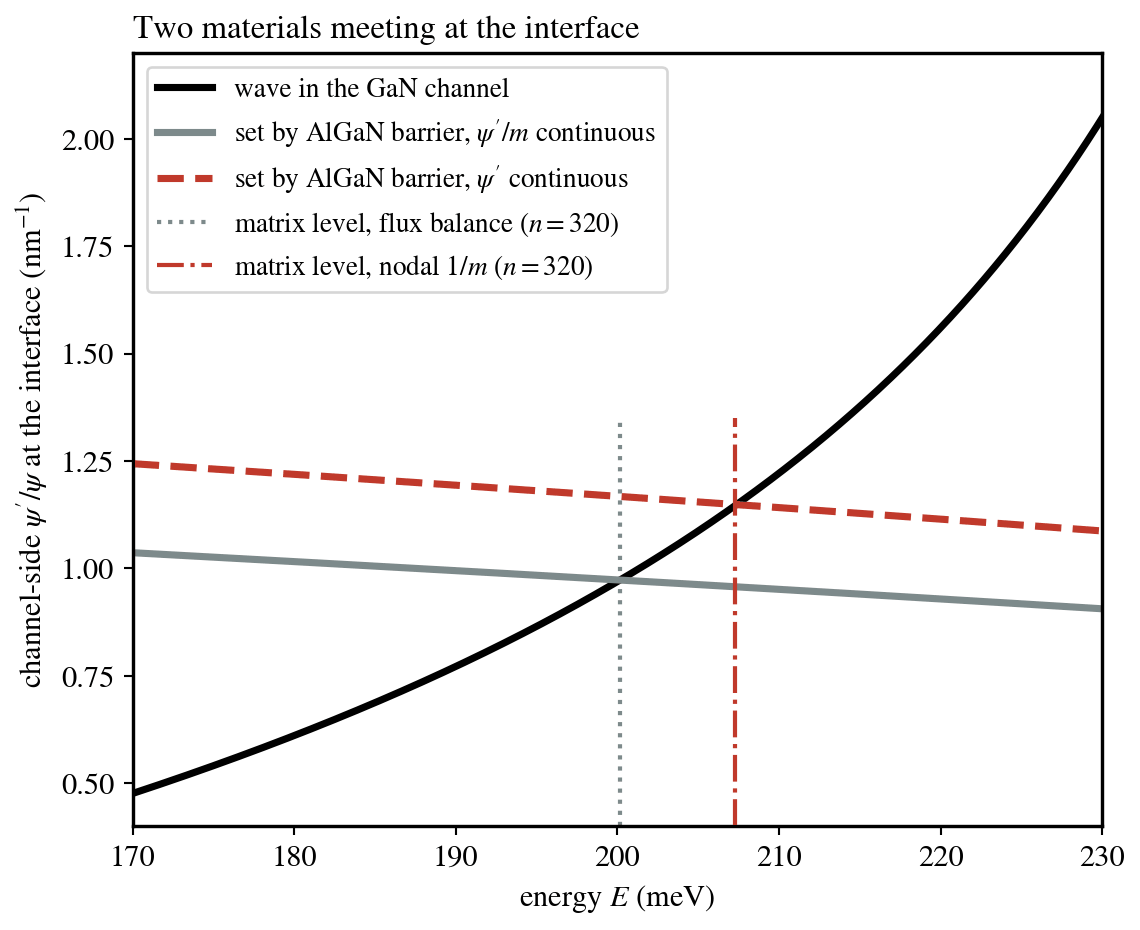

An interface condition selects a bound level much as a wall does. In this model of an AlGaN/GaN junction, with round parameters and a uniform field in each layer, the black curve gives the logarithmic slope $\psi'/\psi$ with which the channel wave arrives at the interface. The barrier demands a slope of its own, and the lowest level lies where supply meets demand.

The demand depends on what is continuous. Since $(\psi'/m)'$ is proportional to $(V-E)\psi$, which is bounded, $\psi'/m$ cannot jump. The barrier's slope therefore reaches the channel side multiplied by the mass ratio $0.20/0.24$, which gives the solid grey curve. Leave out that factor and the demand is the dashed red one.

Now follow the two vertical lines up to the black curve. They are eigenvalues of two matrices on the same fine mesh, and each meets it at a different crossing. The dotted line comes from balancing flux between cells. The dash-dotted one comes from multiplying an ordinary second difference by $1/m$ at each node. At the interface node, whose cell has length $\Omega$ and is assigned some mass $\bar m$, the second scheme reads

$$\frac{\hbar^2}{2\bar m\,\Omega}\,(s_R-s_L)=(V-E)\,\psi,$$

where $s_L$ and $s_R$ are the slopes of $\psi$ on either side. The right side stays bounded as $\Omega\to0$, so $s_R-s_L$ must vanish, whatever value $\bar m$ has. No clever average of the two masses at that node can help: refinement leads to the dashed curve's crossing.

The cost can be estimated from the curves. Directly above the grey crossing, the dashed curve is about $0.2\ \text{nm}^{-1}$ higher. Over the next 10 meV the black curve climbs by about $0.025\ \text{nm}^{-1}$ per meV while the dashed one falls by about $0.003$, so the gap closes after $0.2/0.028\approx7$ meV. Compare this with the spacing of the vertical lines.